# Liouville–von Neumann equation and precession of the mean spin

**Conventions.** $H$ is the Hamiltonian divided by $\hbar$, an angular frequency. Spin operators are dimensionless, with $[I_j,I_k]=i\varepsilon_{jkl}I_l$; repeated indices are summed. The state space has finite dimension, and $H(t)$ is Hermitian and continuous in $t$. The magnetic moment is $\gamma\hbar\mathbf I$, so its energy $-\gamma\hbar\,\mathbf B\cdot\mathbf I$ gives the Zeeman Hamiltonian $H=-\gamma\mathbf B\cdot\mathbf I$. The field $\mathbf B(t)$ is a prescribed classical vector. Means are $\langle A\rangle=\mathrm{Tr}(\rho A)$, and $\mathbf m=\langle\mathbf I\rangle$.

## Problem 1. From state vectors to the density operator

An ensemble contains normalized states $|\psi_k(t)\rangle$ with constant weights $p_k\ge0$, $\sum_k p_k=1$. All members have the same $H(t)$. Find the equation of motion of $\rho=\sum_k p_k|\psi_k\rangle\langle\psi_k|$.

**Solution.** The Schrödinger equation and its adjoint are

$$\frac{d}{dt}|\psi_k\rangle=-iH|\psi_k\rangle,\qquad \frac{d}{dt}\langle\psi_k|=+i\langle\psi_k|H .$$

The product rule gives

$$\frac{d\rho}{dt}=\sum_k p_k\left(-iH|\psi_k\rangle\langle\psi_k|+i|\psi_k\rangle\langle\psi_k|H\right).$$

$H$ is common to all terms and comes out of the sum:

$$\boxed{\frac{d\rho}{dt}=-i[H(t),\rho]}$$

This is the Liouville–von Neumann equation. Two premises were used: constant weights and a common $H$.

## Problem 2. The propagator

Let $U(t)$ solve $dU/dt=-iH(t)U$ with $U(0)=1$. Show that $U$ is unitary and that $\rho(t)=U\rho(0)U^{-1}$. When is $U=\exp\left(-i\int_0^t H\,dt'\right)$?

**Solution.** Since $H^\dagger=H$,

$$\frac{d}{dt}(U^\dagger U)=iU^\dagger HU-iU^\dagger HU=0 .$$

At $t=0$ the product is 1, so it stays 1. In finite dimension this means $U^\dagger=U^{-1}$.

Differentiate the proposed solution:

$$\frac{d}{dt}\left(U\rho(0)U^\dagger\right)=-iHU\rho(0)U^\dagger+iU\rho(0)U^\dagger H=-i[H,\rho].$$

It has the right initial value. A linear differential equation with continuous coefficients has one solution per initial value, so

$$\boxed{\rho(t)=U(t)\,\rho(0)\,U(t)^{-1}}$$

Now put $K(t)=\int_0^tH\,dt'$. If $[H(t),H(t')]=0$ for all pairs of times, then $K$ commutes with $dK/dt=H$. The power series of $e^{-iK}$ can then be differentiated as for numbers, which gives $-iHe^{-iK}$. Under this condition $U=e^{-iK}$. A constant $H$ meets it, with $U=e^{-iHt}$.

## Problem 3. Conserved traces

Show that $\mathrm{Tr}\,\rho^n$ is constant for each positive integer $n$. For $I=\tfrac12$, express $\mathrm{Tr}\,\rho^2$ through $\mathbf m$.

**Solution.** In the $n$-th power, each inner pair $U^{-1}U$ cancels:

$$\rho(t)^n=U\rho(0)^nU^{-1}.$$

The trace is cyclic, hence

$$\boxed{\mathrm{Tr}\,\rho(t)^n=\mathrm{Tr}\,\rho(0)^n}$$

The eigenvalues of $\rho$ are conserved too, because $\rho(t)$ and $\rho(0)$ are similar matrices.

For $I=\tfrac12$, a Hermitian $2\times2$ matrix of unit trace has the form $\rho=\tfrac12 1+\mathbf a\cdot\mathbf I$ with real $\mathbf a$. From $\mathrm{Tr}(I_jI_k)=\tfrac12\delta_{jk}$ follows $m_k=a_k/2$, so

$$\rho=\tfrac12 1+2\,\mathbf m\cdot\mathbf I,\qquad \mathrm{Tr}\,\rho^2=\tfrac12+2|\mathbf m|^2 .$$

Conservation of $\mathrm{Tr}\,\rho^2$ therefore fixes $|\mathbf m|$ for $I=\tfrac12$, whatever the common $H(t)$.

## Problem 4. The mean spin in a field

Derive the equation of motion of $\mathbf m$ for $H=-\gamma\mathbf B(t)\cdot\mathbf I$ and any $I$.

**Solution.** For an operator $A$ without explicit time dependence,

$$\frac{d\langle A\rangle}{dt}=-i\,\mathrm{Tr}(AH\rho-A\rho H)=-i\,\mathrm{Tr}\left([A,H]\rho\right)=i\langle[H,A]\rangle .$$

The second step moved $H$ cyclically in the last term. Insert $A=I_k$:

$$i[H,I_k]=-i\gamma B_j[I_j,I_k]=-i\gamma B_j\,i\varepsilon_{jkl}I_l=\gamma\,\varepsilon_{klj}I_lB_j .$$

Here $\varepsilon_{jkl}=\varepsilon_{klj}$ by cyclic permutation. The last expression is the $k$ component of $\gamma\,\mathbf I\times\mathbf B$. Taking the mean gives

$$\boxed{\frac{d\langle\mathbf I\rangle}{dt}=\gamma\,\langle\mathbf I\rangle\times\mathbf B(t)}$$

The commutation relations alone entered, and these are the same for each $I$. No assumption was made about the state or about the rate at which $\mathbf B$ changes. Moreover,

$$\frac{d|\mathbf m|^2}{dt}=2\gamma\,\mathbf m\cdot(\mathbf m\times\mathbf B)=0,$$

so a Zeeman Hamiltonian conserves $|\mathbf m|$ for each $I$.

## Problem 5. Constant field

Solve the equation for $\mathbf B=B\mathbf n$ with constant $B$ and constant unit vector $\mathbf n$. Find the sense of rotation.

**Solution.** Write $d\mathbf m/dt=-\gamma B\,\mathbf n\times\mathbf m$. The right side is perpendicular to $\mathbf n$, so $\mathbf n\cdot\mathbf m$ is constant. The perpendicular part $\mathbf m_\perp=\mathbf m-\mathbf n(\mathbf n\cdot\mathbf m)$ obeys the same equation. Since $\mathbf n\times(\mathbf n\times\mathbf m_\perp)=-\mathbf m_\perp$, a second derivative gives

$$\frac{d^2\mathbf m_\perp}{dt^2}=-(\gamma B)^2\mathbf m_\perp .$$

With the initial value and initial slope,

$$\mathbf m(t)=\mathbf n(\mathbf n\cdot\mathbf m(0))+\mathbf m_\perp(0)\cos\gamma Bt-\mathbf n\times\mathbf m(0)\,\sin\gamma Bt .$$

This is a rotation with angular velocity $-\gamma\mathbf B$. For $\mathbf n=\hat{\mathbf z}$ the transverse part reads

$$m_x+im_y=\left(m_x(0)+im_y(0)\right)e^{-i\gamma Bt}.$$

For $\gamma B>0$ the rotation is clockwise in an $xy$ plane drawn with $x$ to the right and $y$ up.

## Problem 6. A field that rotates in resonance

Let $\omega_0=\gamma B_0$, $\omega_1=\gamma B_1$, both positive, and

$$\mathbf B(t)=B_1(\cos\omega_0t,\,-\sin\omega_0t,\,0)+B_0\hat{\mathbf z}.$$

Start from $\mathbf m(0)=m_0\hat{\mathbf z}$. Find $\mathbf m(t)$ and the shortest pulse that makes it transverse.

**Solution.** Use the right-handed axes

$$\mathbf e_1=(\cos\omega_0t,-\sin\omega_0t,0),\quad \mathbf e_2=(\sin\omega_0t,\cos\omega_0t,0),\quad \mathbf e_3=\hat{\mathbf z}.$$

They satisfy $\dot{\mathbf e}_1=-\omega_0\mathbf e_2$ and $\dot{\mathbf e}_2=\omega_0\mathbf e_1$. With $\mathbf m=a_1\mathbf e_1+a_2\mathbf e_2+a_3\mathbf e_3$, the two sides of the equation of motion are

$$\dot{\mathbf m}=(\dot a_1+\omega_0a_2)\mathbf e_1+(\dot a_2-\omega_0a_1)\mathbf e_2+\dot a_3\mathbf e_3,$$

$$\gamma\,\mathbf m\times\mathbf B=\omega_0a_2\,\mathbf e_1+(\omega_1a_3-\omega_0a_1)\mathbf e_2-\omega_1a_2\,\mathbf e_3 .$$

The terms with $\omega_0$ cancel:

$$\dot a_1=0,\qquad \dot a_2=\omega_1a_3,\qquad \dot a_3=-\omega_1a_2 .$$

Hence

$$\mathbf m(t)=m_0\left(\mathbf e_2\sin\omega_1t+\hat{\mathbf z}\cos\omega_1t\right).$$

The vector is first transverse when $\omega_1t=\pi/2$, that is at $t_{90}=\pi/(2\gamma B_1)$, and there $\mathbf m=m_0\mathbf e_2$.

## Problem 7. What a non-Zeeman term changes

Add a quadrupole term: $H=-\gamma B I_z+qI_z^2$ with $I=1$ and $q>0$. Find $d\langle I_x\rangle/dt$. Then set $B=0$, start in the eigenstate of $I_x$ with eigenvalue 1, and compare $|\mathbf m|$ with $\mathrm{Tr}\,\rho^2$.

**Solution.** From $[I_z^2,I_x]=I_z[I_z,I_x]+[I_z,I_x]I_z=i(I_zI_y+I_yI_z)$,

$$\frac{d\langle I_x\rangle}{dt}=\gamma B\langle I_y\rangle-q\langle I_yI_z+I_zI_y\rangle .$$

The right side contains a mean that is not a component of $\mathbf m$, so the three components no longer form a closed set.

In the basis $I_z=1,0,-1$ the initial state is $(\tfrac12,\tfrac1{\sqrt2},\tfrac12)$. For $B=0$ the outer amplitudes acquire the factor $e^{-iqt}$:

$$|\psi(t)\rangle=\left(\tfrac12e^{-iqt},\ \tfrac1{\sqrt2},\ \tfrac12e^{-iqt}\right).$$

The means are $\langle I_x\rangle=\cos qt$ and $\langle I_y\rangle=\langle I_z\rangle=0$. At $qt=\pi/2$ the mean spin vanishes, while $\mathrm{Tr}\,\rho^2=1$ throughout. Conserved traces thus do not imply a conserved $|\mathbf m|$ when $I=1$; the Zeeman form of $H$ was needed in Problem 4.

## Problem 8. Donor nuclei in a doped semiconductor at 14.1 T

A model semiconductor contains ionized donors with nuclear spin $I=\tfrac12$ and an assumed $\gamma/2\pi$ of 17 MHz/T. The Hamiltonian of each nucleus is taken as pure Zeeman. The static field is 14.1 T along $z$, and the nuclei start in thermal equilibrium at 0.1 K. The resonant field of Problem 6 has an assumed amplitude $B_1$ of 1 mT.

(a) Find the precession frequency and the initial $\mathbf m$.
(b) Find $t_{90}$ and $\mathbf m$ at the end of the pulse.
(c) Find $\mathbf m$ at a time 1 ns after the pulse, and $\mathrm{Tr}\,\rho^2$.
(d) After an ideal pulse that leaves all nuclei with the same transverse $\mathbf m$, let half of them precess in $B_0(1+\delta)$ and half in $B_0(1-\delta)$, with an assumed $\delta$ of 10⁻⁶. When does the mean over all nuclei first vanish, and what is $\mathrm{Tr}\,\bar\rho^2$ of the averaged density operator $\bar\rho$ then?

**Solution.**

**(a)** The frequency is $\nu_0=\gamma B_0/2\pi=$ 239.7 MHz, with a period of 4.17 ns. The equilibrium state is $\rho=e^{-\hbar H/k_BT}/Z$ with $H=-\gamma B_0I_z$. The states $I_z=\pm\tfrac12$ have weights proportional to $e^{\pm x/2}$, where $x=\hbar\gamma B_0/k_BT=$ 0.115. Therefore

$$m_0=\frac12\,\frac{e^{x/2}-e^{-x/2}}{e^{x/2}+e^{-x/2}}=\frac12\tanh\frac x2 ,$$

which is 0.0287, and $\mathbf m(0)=m_0\hat{\mathbf z}$.

**(b)** The pulse lasts $t_{90}=\pi/(2\gamma B_1)=$ 14.7 µs. Meanwhile the axes $\mathbf e_1,\mathbf e_2$ make $\nu_0t_{90}=B_0/(4B_1)=$ 3525 turns. This is a whole number, so $\mathbf e_2=\hat{\mathbf y}$ at the end, and $\mathbf m=m_0\hat{\mathbf y}$.

**(c)** With $B_1$ off, Problem 5 applies. From $m_x+im_y=im_0e^{-i\varphi}$,

$$\mathbf m=m_0(\sin\varphi,\ \cos\varphi,\ 0),\qquad \varphi=\gamma B_0\tau .$$

For $\tau=$ 1 ns the angle is 86.3 degrees, clockwise from $y$ towards $x$. The components are $m_x=$ 0.0287, $m_y=$ 0.00186 and $m_z=0$. Problem 3 gives

$$\mathrm{Tr}\,\rho^2=\tfrac12+2m_0^2 ,$$

which is 0.50165 before, during and after the pulse. The pulse turned the polarization and left its magnitude unchanged.

**(d)** Each half obeys its own Liouville–von Neumann equation. With $\varphi=\gamma B_0\tau$, the average of the two transverse factors is

$$\tfrac12\left(e^{-i(1+\delta)\varphi}+e^{-i(1-\delta)\varphi}\right)=e^{-i\varphi}\cos\delta\varphi .$$

The mean over all nuclei first vanishes at $\delta\varphi=\pi/2$:

$$\tau=\frac{\pi}{2\gamma B_0\delta},$$

which is 1.04 ms. By the formula of Problem 3, $\mathrm{Tr}\,\bar\rho^2=\tfrac12+2m_0^2\cos^2\delta\varphi$, which has fallen to $\tfrac12$ at that time. Each half keeps its own value $\tfrac12+2m_0^2$. The premise of a common $H$ in Problem 1 fails for the whole ensemble, and with it the conservation of $\mathrm{Tr}\,\bar\rho^2$.

The plot below shows the magnitude of the mean spin after the ideal pulse, for each half and for all nuclei together, with $B_0=$ 14.1 T, $\delta=$ 10⁻⁶ and an initial temperature of 0.1 K. Each half keeps its magnitude $m_0$, while the magnitude for all nuclei falls to zero at 1.04 ms and returns to $m_0$ at twice that time.

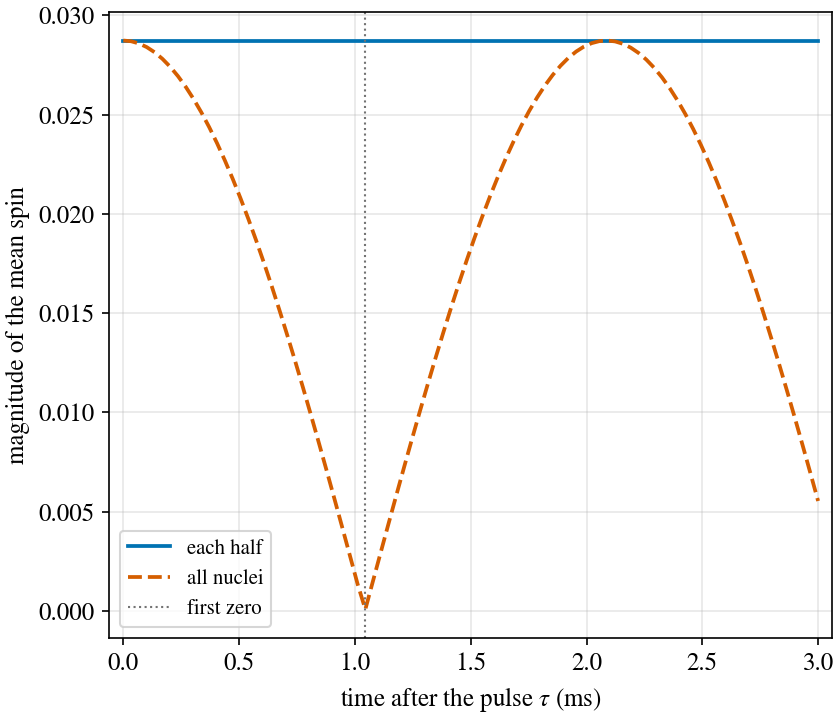

